Dear colleague,

The front threshold voltage of a fully depleted n-channel film, plotted against back-gate bias, has two plateaus joined by a straight line, and the voltage between the plateaus gives the film thickness. Here is the derivation from its premises, followed by a calculation at 77 K.

PREMISES AND CONVENTIONS

The structure is one-dimensional. The x axis runs from the front interface of the film, x = 0, to the back interface, x = t_si. The film is p-type with uniform acceptor density N_A and permittivity ε_si. The front and back oxides have capacitances per area C_ox1 and C_ox2, and I write C_si = ε_si/t_si. The source is grounded, the drain bias tends to zero, and both gate voltages are measured from the source. Both gates are treated as metals, so no voltage drops inside them.

Electrons and holes share the Fermi level of the source and obey Boltzmann statistics. The electrostatic potential ψ is zero where the hole density p equals N_A. With thermal energy kT and intrinsic density n_i, this gives

p = N_A exp(−qψ/kT),  n = (n_i²/N_A) exp(qψ/kT).  (1)

Define φ_F = (kT/q) ln(N_A/n_i). Then n = N_A at ψ = 2φ_F, which I take as the onset of inversion. The onset of accumulation is ψ = 0.

Four idealisations complete the model:

(a) Every acceptor in the film carries the charge −q, at low temperature too.

(b) Mobile charge enters the electrostatics only as sheets of zero thickness at the two interfaces, with charges per area Q_c1 and Q_c2.

(c) A sheet is absent while its surface potential lies between 0 and 2φ_F. Once an onset is reached, the sheet takes up further gate charge and holds the surface potential at the onset value.

(d) Fixed interface charges Q_f1 and Q_f2 do not depend on bias.

The front threshold voltage V_T1 is the front-gate voltage at which the front surface potential ψ_s1 reaches 2φ_F with Q_c1 still zero. This definition also applies when the back surface already carries an electron channel.

POTENTIAL IN THE FILM

The charge density between the sheets is −qN_A, so Poisson's equation reads

d²ψ/dx² = qN_A/ε_si.  (2)

Let E_0 be the field along +x just inside the front interface. Since the field is −dψ/dx, two integrations from x = 0 give

dψ/dx = −E_0 + qN_A x/ε_si,
ψ(x) = ψ_s1 − E_0 x + qN_A x²/(2ε_si).  (3)

At x = t_si the potential is the back surface potential ψ_s2. Solving that condition for E_0 gives

E_0 = (ψ_s1 − ψ_s2)/t_si + qN_A t_si/(2ε_si).  (4)

The field just inside the back interface is smaller by qN_A t_si/ε_si:

E_t = (ψ_s1 − ψ_s2)/t_si − qN_A t_si/(2ε_si).  (5)

THE TWO GATE EQUATIONS

At the front interface, Gauss's law relates the oxide field to the film field:

ε_ox E_ox1 = ε_si E_0 − Q_f1 − Q_c1.

The potential falls by E_ox1 t_ox1 from the gate to the film, and C_ox1 = ε_ox/t_ox1. Let Φ_1 be the work function of the front gate minus that of the p = N_A reference, divided by q. Then

V_G1 = Φ_1 + ψ_s1 + (ε_si E_0 − Q_f1 − Q_c1)/C_ox1.

The constants combine into the flat-band voltage V_FB1 = Φ_1 − Q_f1/C_ox1. Inserting (4) gives

V_G1 = V_FB1 + (1 + C_si/C_ox1) ψ_s1 − (C_si/C_ox1) ψ_s2 + qN_A t_si/(2C_ox1) − Q_c1/C_ox1.  (6)

At the back interface the +x direction leads from film to oxide, so Gauss's law reads

ε_ox E_ox2 = ε_si E_t + Q_f2 + Q_c2.

The potential now falls on the way to the gate, so the oxide drop enters V_G2 with a minus sign. With V_FB2 = Φ_2 − Q_f2/C_ox2 and (5),

V_G2 = V_FB2 + (1 + C_si/C_ox2) ψ_s2 − (C_si/C_ox2) ψ_s1 + qN_A t_si/(2C_ox2) − Q_c2/C_ox2.  (7)

The depletion term is positive in both equations: each gate balances half of the acceptor charge when the two surface potentials are equal and the sheets are absent.

THRESHOLD CONDITION

Set ψ_s1 = 2φ_F and Q_c1 = 0 in (6):

V_T1 = V_FB1 + (1 + C_si/C_ox1) 2φ_F − (C_si/C_ox1) ψ_s2 + qN_A t_si/(2C_ox1).  (8)

The back gate therefore acts on V_T1 through ψ_s2 alone. What remains is to find ψ_s2 from (7) in each state of the back surface.

Back surface accumulated. Here ψ_s2 = 0, and (8) becomes

V_acc = V_FB1 + (1 + C_si/C_ox1) 2φ_F + qN_A t_si/(2C_ox1).  (9)

The edge of this state follows from (7) with ψ_s1 = 2φ_F, ψ_s2 = 0 and Q_c2 = 0:

V_G2,acc = V_FB2 − 2φ_F C_si/C_ox2 + qN_A t_si/(2C_ox2).  (10)

For V_G2 below this edge, (7) gives Q_c2 = C_ox2 (V_G2,acc − V_G2). This is positive, as a hole sheet must be, and V_T1 stays at V_acc.

Back surface inverted. Here ψ_s2 = 2φ_F. The two terms in C_si/C_ox1 cancel in (8), leaving

V_inv = V_FB1 + 2φ_F + qN_A t_si/(2C_ox1).  (11)

The edge of this state, again with Q_c2 = 0, is

V_G2,inv = V_FB2 + 2φ_F + qN_A t_si/(2C_ox2).  (12)

For V_G2 above it, Q_c2 = −C_ox2 (V_G2 − V_G2,inv). This is negative, as an electron sheet must be, and V_T1 stays at V_inv.

Back surface depleted. Between the two edges Q_c2 = 0. Subtracting (10) from (7) at ψ_s1 = 2φ_F gives V_G2 − V_G2,acc = (1 + C_si/C_ox2) ψ_s2, hence

ψ_s2 = C_ox2 (V_G2 − V_G2,acc)/(C_si + C_ox2).  (13)

Inserting this in (8) yields the connecting line

V_T1 = V_acc − [C_si C_ox2/(C_ox1 (C_si + C_ox2))] (V_G2 − V_G2,acc).  (14)

The slope is minus the series capacitance of film and back oxide, divided by the front-oxide capacitance. The line spans V_G2,inv − V_G2,acc = 2φ_F (C_si + C_ox2)/C_ox2. Multiplied by the slope, this span gives a change of −2φ_F C_si/C_ox1, which carries V_T1 from V_acc to V_inv. The three pieces therefore join continuously.

WHEN THE FILM IS FULLY DEPLETED

Equation (2) requires that no neutral or accumulated region form inside the film. Inserting (4) in (3) at threshold gives

ψ(x) = 2φ_F (1 − x/t_si) + ψ_s2 x/t_si − qN_A x(t_si − x)/(2ε_si).  (15)

The first two terms together do not exceed 2φ_F, and the last is not positive, so ψ nowhere exceeds 2φ_F. For the lower bound, use ψ_s2 ≥ 0 and x ≤ t_si:

ψ(x) ≥ (1 − x/t_si) [2φ_F − qN_A t_si²/(2ε_si)].

Hence ψ stays at or above zero in all three states if

t_si ≤ W,  W = √(4ε_si φ_F/(qN_A)).  (16)

The condition is also necessary for the accumulated plateau. With ψ_s2 = 0 and t_si > W, (5) gives a negative E_t, so ψ would be negative just inside the back interface. Under (16), equation (1) shows that neither carrier density exceeds N_A inside the film; leaving these carriers out of (2) is idealisation (b).

THICKNESS FROM THE PLATEAUS

Subtract (11) from (9). Both flat-band voltages and the depletion term are absent from the difference:

ΔV = V_acc − V_inv = 2φ_F C_si/C_ox1.  (17)

With C_si = ε_si/t_si this becomes

t_si = 2φ_F ε_si/(C_ox1 ΔV) = (ε_si/ε_ox) t_ox1 · 2φ_F/ΔV.  (18)

You need the front-oxide capacitance, the film permittivity and φ_F, but not the back-oxide thickness.

φ_F AT LOW TEMPERATURE

Let both band edges have the same effective density of states N_b, and let the gap be E_g. Boltzmann statistics then give n_i = N_b exp(−E_g/(2kT)), so that

φ_F = E_g/(2q) − (kT/q) ln(N_b/N_A).  (19)

For N_A < N_b, φ_F lies below half the gap by a term with the prefactor kT/q.

ILLUSTRATION AT 77 K

Take a model film with these assumed parameters: E_g = 1.2 eV, N_b = 3 × 10¹⁸ cm⁻³ at this temperature, N_A = 10¹⁶ cm⁻³, and relative permittivities 12 for the film and 4 for both oxides. The front oxide is 10 nm thick and the back oxide 100 nm. The made-up plateau readings are V_acc = 0.80 V and V_inv = 0.24 V.

First, kT/q = 6.64 mV, and (19) gives φ_F = 0.562 V. That is 93.7 % of half the gap expressed as a voltage.

Next, C_ox1 = 0.354 µF/cm² and ΔV = 0.560 V. Equation (18) then gives

t_si = 60.2 nm.

The limit in (16) is W = 386 nm, so the film meets the condition for full depletion.

The remaining quantities follow. Equation (11), solved for the flat-band voltage, gives V_FB1 = −0.898 V. With an assumed V_FB2 = −0.9 V, the sloping line starts at V_G2,acc = −6.36 V and ends at V_G2,inv = 0.361 V. Its slope is −0.0833. At V_G2 = −3 V, which lies on the line, (14) gives V_T1 = 0.520 V.

The front threshold voltage V_T1 is plotted against the back-gate bias V_G2 for this model film at 77 K, with t_si = 60.2 nm, N_A = 10¹⁶ cm⁻³, and front and back oxides of 10 nm and 100 nm. It stays at V_acc up to V_G2,acc, falls along the line (14), and stays at V_inv beyond V_G2,inv. The vertical distance between the two plateaus is the ΔV that gives the thickness.

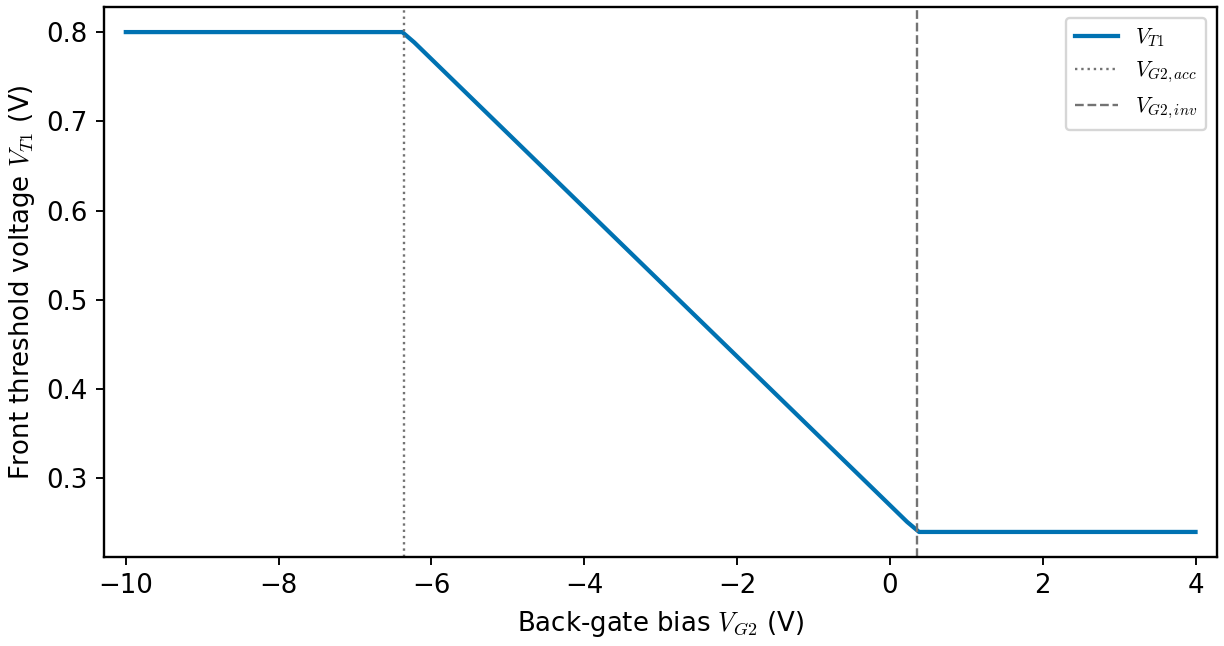

The low temperature also limits how much an error in the doping matters. By (19), a tenfold larger N_A raises φ_F by (kT/q) ln 10 = 15.3 mV. With the same plateau readings, (18) then gives t_si = 61.9 nm, a change of 2.7 %. The thicker estimate still satisfies (16) at the higher doping, where W = 124 nm. For this model film, the plateau gap therefore fixes the thickness to within that percentage even if N_A is underestimated by a factor of ten.